\section*{Question}

I am working out the heat balance of zinc oxide growth from alternating pulses of diethylzinc and water, with ethane as the gaseous product. A diethylzinc molecule can lose one or both of its ethyl ligands to surface hydroxyls before the water arrives. The average number $x$ of ligands lost in the metal pulse is therefore not fixed by the formula of the precursor. Does the total heat per zinc atom depend on $x$? How is the heat shared between the two pulses, and what happens to the heat per unit area?

\section*{Answer}

Per metal atom deposited, the enthalpies of the two half-reactions add up to the enthalpy of
\begin{equation}
\mathrm{ML}_n(g)+\tfrac n2\,\mathrm{H_2O}(g)\longrightarrow \mathrm{MO}_{n/2}(s)+n\,\mathrm{HL}(g),
\label{overall}
\end{equation}
and $x$ drops out of the sum. It remains in the division between the pulses, and it can change the amount of metal deposited per unit area. The five problems below derive these statements and then apply them to diethylzinc.

\textbf{Conventions and premises.}
\begin{itemize}
\item M is a metal of oxidation number $n$, which it keeps throughout. L is a ligand that leaves as the gas HL. An asterisk marks a surface species.
\item A half-reaction comprises a pulse and the purge behind it. Molecules that adsorb and leave unchanged within this interval cancel from its balance.
\item Both half-reactions start and end at the same temperature $T$. The gases are ideal, so their molar enthalpies $h$ depend on $T$ and not on their partial pressures.
\item Enthalpies of reaction are given per mole of metal deposited. At constant pressure, with expansion as the sole form of work, the heat released is $-\Delta H$.
\item In steady cycling, a complete cycle restores the composition, structure and area of the surface and leaves the interface with the substrate unchanged. The film gains bulk oxide of molar enthalpy $h_{\rm ox}$.
\end{itemize}

\subsection*{Problem 1: balancing the two pulses}

In the metal pulse, each metal atom loses on average $x$ ligands to surface hydroxyls, with $0\le x\le n$. How much water does the second pulse consume per metal atom, and how much HL does it release? Show how $x$ follows from the amounts of HL released in the two pulses.

\textbf{Solution.} Each lost ligand takes the hydrogen of one hydroxyl. The metal half-reaction is
\begin{equation}
(\mathrm{OH})_x^{*}+\mathrm{ML}_n(g)\longrightarrow \mathrm{O}_x\mathrm{ML}_{n-x}^{*}+x\,\mathrm{HL}(g).
\label{metal}
\end{equation}
Since $x$ is an average over many metal atoms, it need not be an integer.

Let the water pulse consume $\nu$ molecules of water and release $\mu$ molecules of HL per metal atom. It removes the ligands that are left and restores the $x$ hydroxyls. The balances of ligands and of hydrogen are
\begin{equation}
\mu=n-x,\qquad 2\nu-\mu=x .
\end{equation}
Their solution is $\nu=n/2$ and $\mu=n-x$, so the water half-reaction reads
\begin{equation}
\mathrm{O}_x\mathrm{ML}_{n-x}^{*}+\tfrac n2\,\mathrm{H_2O}(g)\longrightarrow \mathrm{MO}_{n/2}(s)+(\mathrm{OH})_x^{*}+(n-x)\,\mathrm{HL}(g).
\label{water}
\end{equation}
Oxygen balances as well, with $x+n/2$ atoms on each side. The water demand does not contain $x$, because every hydrogen atom supplied by the water ends in HL, either directly or through a hydroxyl used in the next metal pulse.

Adding \eqref{metal} and \eqref{water} cancels both surface species and gives \eqref{overall}. If $Y_A$ and $Y_B$ are the amounts of HL released in the metal and water pulses, their ratio is $x:(n-x)$. Hence
\begin{equation}
x=n\,\frac{Y_A}{Y_A+Y_B}.
\label{yield}
\end{equation}

\subsection*{Problem 2: the sum rule for the whole surface}

Adsorbed fragments may interact with one another, so the enthalpy of the surface need not be a sum over separate sites. Prove the sum rule without assuming such a sum.

\textbf{Solution.} Let $H_0$, $H_1$ and $H_2$ be the enthalpies of the complete solid, including its surface, before the metal pulse, after the metal half-reaction and after the water half-reaction. Let $N$ moles of metal be deposited in the cycle. Counting products minus reactants gives
\begin{equation}
\begin{aligned}
N\Delta H_A&=H_1-H_0+N\left(x\,h_{\rm HL}-h_{\rm ML}\right),\\
N\Delta H_B&=H_2-H_1+N\left[(n-x)\,h_{\rm HL}-\tfrac n2 h_{\rm w}\right],
\end{aligned}
\label{halves}
\end{equation}
where $h_{\rm ML}$, $h_{\rm HL}$ and $h_{\rm w}$ belong to the gases $\mathrm{ML}_n$, HL and water.

The water half-reaction starts from the state in which the metal half-reaction ends. The same $H_1$ therefore stands in both lines, with opposite signs. Addition gives
\begin{equation}
N(\Delta H_A+\Delta H_B)=H_2-H_0+N\left(n\,h_{\rm HL}-h_{\rm ML}-\tfrac n2h_{\rm w}\right).
\end{equation}
By the premise of steady cycling, the solid differs after the cycle by $N$ moles of bulk oxide, so $H_2-H_0=Nh_{\rm ox}$. Division by $N$ yields
\begin{equation}
\boxed{\;\Delta H_A+\Delta H_B=\Delta H_{\rm r}
= h_{\rm ox}+n\,h_{\rm HL}-h_{\rm ML}-\tfrac n2h_{\rm w}\;}
\label{rule}
\end{equation}
The right side is the enthalpy of reaction \eqref{overall}.

Two cancellations produce the result. The HL terms add to $n h_{\rm HL}$ whatever the value of $x$, and the intermediate surface enthalpy $H_1$ disappears whatever its dependence on $x$ or on interactions between fragments. The rule is Hess's law applied to a cycle in which the surface returns to its initial state.

\subsection*{Problem 3: how $x$ divides the heat}

Let $n\ge2$, and let each metal atom lose either one or two ligands in the metal pulse. Treat the surface as independent patches, each of which receives one metal atom. Find $\Delta H_A$ and $\Delta H_B$ as functions of $x$.

\textbf{Solution.} Let a patch have $j=1$ or $2$ reacting hydroxyls. Its molar enthalpy is $G_j$ before the metal pulse and $S_j$ after it. Both are counted from the same patch stripped of these hydroxyls and of the added metal fragment. Reactions \eqref{metal} and \eqref{water}, with $x$ replaced by $j$, give
\begin{equation}
\begin{aligned}
A_j&=S_j+j\,h_{\rm HL}-G_j-h_{\rm ML},\\
B_j&=h_{\rm ox}+G_j+(n-j)\,h_{\rm HL}-S_j-\tfrac n2h_{\rm w}.
\end{aligned}
\label{patch}
\end{equation}
For each $j$ the sum $A_j+B_j$ equals $\Delta H_{\rm r}$.

Let $p_1$ and $p_2$ be the fractions of metal atoms that lose one and two ligands. From $p_1+p_2=1$ and $p_1+2p_2=x$ it follows that $p_1=2-x$ and $p_2=x-1$, with $1\le x\le2$. The averages are
\begin{equation}
\begin{aligned}
\Delta H_A(x)&=(2-x)A_1+(x-1)A_2,\\
\Delta H_B(x)&=(2-x)B_1+(x-1)B_2 .
\end{aligned}
\label{split}
\end{equation}
Their slopes are opposite:
\begin{equation}
\frac{d\,\Delta H_A}{dx}=A_2-A_1=-\frac{d\,\Delta H_B}{dx}.
\end{equation}
If $A_2<A_1$, a larger $x$ moves heat release from the water pulse into the metal pulse. If $A_2>A_1$, it moves heat release the other way. The sum rule fixes the total and leaves the sign of this shift to the surface enthalpies.

\subsection*{Problem 4: a surface that is not yet steady}

In the first cycles, the surface may take up more hydroxyls than it had before. Let cycle $k=0,1,2,\dots$ leave $w_k$ extra water molecules per deposited metal atom bound as surface hydroxyls. Let their uptake from the gas have the constant molar enthalpy $\eta$. Find the sum of the two half-reaction enthalpies. Then average it over $K$ cycles that deposit equal amounts of metal, with $w_k=w_0r^k$ and $0<r<1$.

\textbf{Solution.} The water consumed is now $n/2+w_k$ per metal atom. The solid changes by
\begin{equation}
H_2-H_0=N\left[h_{\rm ox}+w_k(h_{\rm w}+\eta)\right].
\end{equation}
In the sum of the half-reactions, the extra gas consumed contributes $-w_kh_{\rm w}$. This cancels the corresponding term in the solid and leaves
\begin{equation}
(\Delta H_A+\Delta H_B)_k=\Delta H_{\rm r}+w_k\,\eta .
\label{drift}
\end{equation}
The departure from the sum rule measures the change of the surface over the cycle. It contains no separate term in $x$.

With the geometric series, the average departure over $K$ cycles is
\begin{equation}
\bar\delta_K=\frac{\eta}{K}\sum_{k=0}^{K-1}w_0r^k
=\frac{\eta\,w_0}{K}\,\frac{1-r^K}{1-r}.
\label{average}
\end{equation}
The total extra uptake stays below $w_0/(1-r)$ while $K$ grows, so $\bar\delta_K\to0$ as $K\to\infty$. The average heat per metal atom then approaches $-\Delta H_{\rm r}$.

\subsection*{Problem 5: diethylzinc and water}

Apply the results to a model of zinc oxide growth. The ethane yields, on one common scale, are 5.6 in the diethylzinc pulse and 2.4 in the water pulse. Before each metal pulse the surface has an assumed density of $\sigma=$ 7 hydroxyls per nm$^2$, all of which react in that pulse. Find the enthalpies of the two half-reactions and the heat released per unit area in one steady cycle. Then estimate the effect of an initial uptake of hydroxyls.

\textbf{Solution.}

\emph{Overall reaction.} Here $n=2$ and HL is ethane:
\begin{equation}
\mathrm{Zn(C_2H_5)_2}(g)+\mathrm{H_2O}(g)\longrightarrow \mathrm{ZnO}(s)+2\,\mathrm{C_2H_6}(g).
\end{equation}
The model uses the following assumed molar enthalpies at the common temperature $T$. Those of the gases and the oxide are counted from the elements. Those of the patches are counted from the elements and the stripped patch.

\begin{center}
\begin{tabular}{lr}
Species & Assumed enthalpy (kJ/mol)\\ \hline
$\mathrm{Zn(C_2H_5)_2}(g)$, $h_{\rm ML}$ & 50\\
$\mathrm{H_2O}(g)$, $h_{\rm w}$ & −240\\
$\mathrm{C_2H_6}(g)$, $h_{\rm HL}$ & −85\\
$\mathrm{ZnO}(s)$, $h_{\rm ox}$ & −350\\
one hydroxyl, $G_1$ & −200\\
two hydroxyls, $G_2$ & −400\\
zinc with one ethyl left, $S_1$ & −245\\
zinc with no ethyl left, $S_2$ & −420\\
\end{tabular}
\end{center}

The elements cancel because every reaction is balanced. Equation \eqref{rule} gives $\Delta H_{\rm r}=$ −330 kJ/mol for the model, without any surface enthalpy.

\emph{Division of the heat.} The ethane yields and \eqref{yield} give $x=$ 1.4. Let each zinc atom lose one or two ethyl ligands on independent patches, as in Problem 3. The fractions are then $p_1=$ 0.60 and $p_2=$ 0.40. Equation \eqref{patch} gives $A_1=$ −180 kJ/mol and $A_2=$ −240 kJ/mol for the metal pulse. For the water pulse it gives $B_1=$ −150 kJ/mol and $B_2=$ −90 kJ/mol. Equation \eqref{split} then gives
\begin{itemize}
\item diethylzinc pulse: $\Delta H_A=$ −204 kJ/mol;
\item water pulse: $\Delta H_B=$ −126 kJ/mol.
\end{itemize}
Their sum is −330 kJ/mol, as the sum rule requires.

\emph{Heat per unit area.} Each zinc atom uses $x$ hydroxyls, so the number of zinc atoms deposited per unit area is $\Gamma=\sigma/x$. The heat released per unit area in a complete cycle is
\begin{equation}
Q=-\frac{\Gamma\,\Delta H_{\rm r}}{N_{\rm A}}=-\frac{\sigma\,\Delta H_{\rm r}}{N_{\rm A}\,x},
\label{area}
\end{equation}
where $N_{\rm A}$ is the Avogadro constant. For the given yields, $\Gamma$ is 5 zinc atoms per nm$^2$ and $Q$ is 2.74 J/m$^2$. The next table compares this case with the two limits at the same $\sigma$.

\begin{center}
\begin{tabular}{ccccc}
$x$ & $\Delta H_A$ (kJ/mol) & $\Delta H_B$ (kJ/mol) & Sum (kJ/mol) & $Q$ (J/m$^2$)\\ \hline
1 & −180 & −150 & −330 & 3.84\\
1.4 & −204 & −126 & −330 & 2.74\\
2 & −240 & −90 & −330 & 1.92\\
\end{tabular}
\end{center}

In this model, a larger $x$ shifts heat release into the diethylzinc pulse, while the sum per mole of zinc stays the same. The heat per unit area falls as $1/x$, because the same hydroxyls bind fewer zinc atoms.

The heat released in the diethylzinc pulse is compared here with that of both pulses together, per mole of zinc and as a function of $x$, with the assumed molar enthalpies held fixed. The heat of the diethylzinc pulse rises from 180 to 240 kJ/mol, while the total stays at 330 kJ/mol. The gap between the two lines is the heat of the water pulse, which shrinks by as much as the other grows.

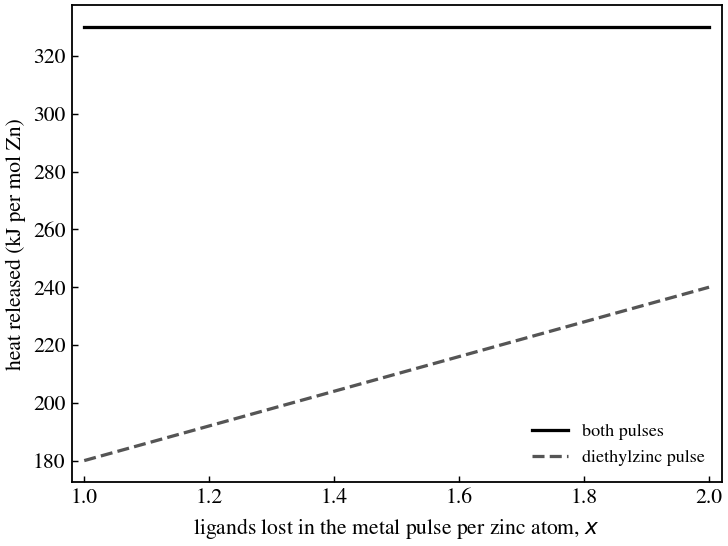

\emph{Initial uptake.} Now let the surface start with fewer hydroxyls than in steady cycling. Assume $w_0=$ 0.2, $r=$ 0.5 and $\eta=$ −100 kJ/mol, with equal amounts of zinc deposited in each cycle. By \eqref{drift}, the sum in the first cycle is −350 kJ/mol. By \eqref{average}, the average over the first 20 cycles is −332.0 kJ/mol, which is closer to $\Delta H_{\rm r}$.

The heat per zinc atom in steady cycling is therefore fixed by the gases consumed and produced and by the oxide formed. The ligand count $x$ sets its division between the pulses through \eqref{split}, and at fixed hydroxyl density it sets the heat per unit area through \eqref{area}.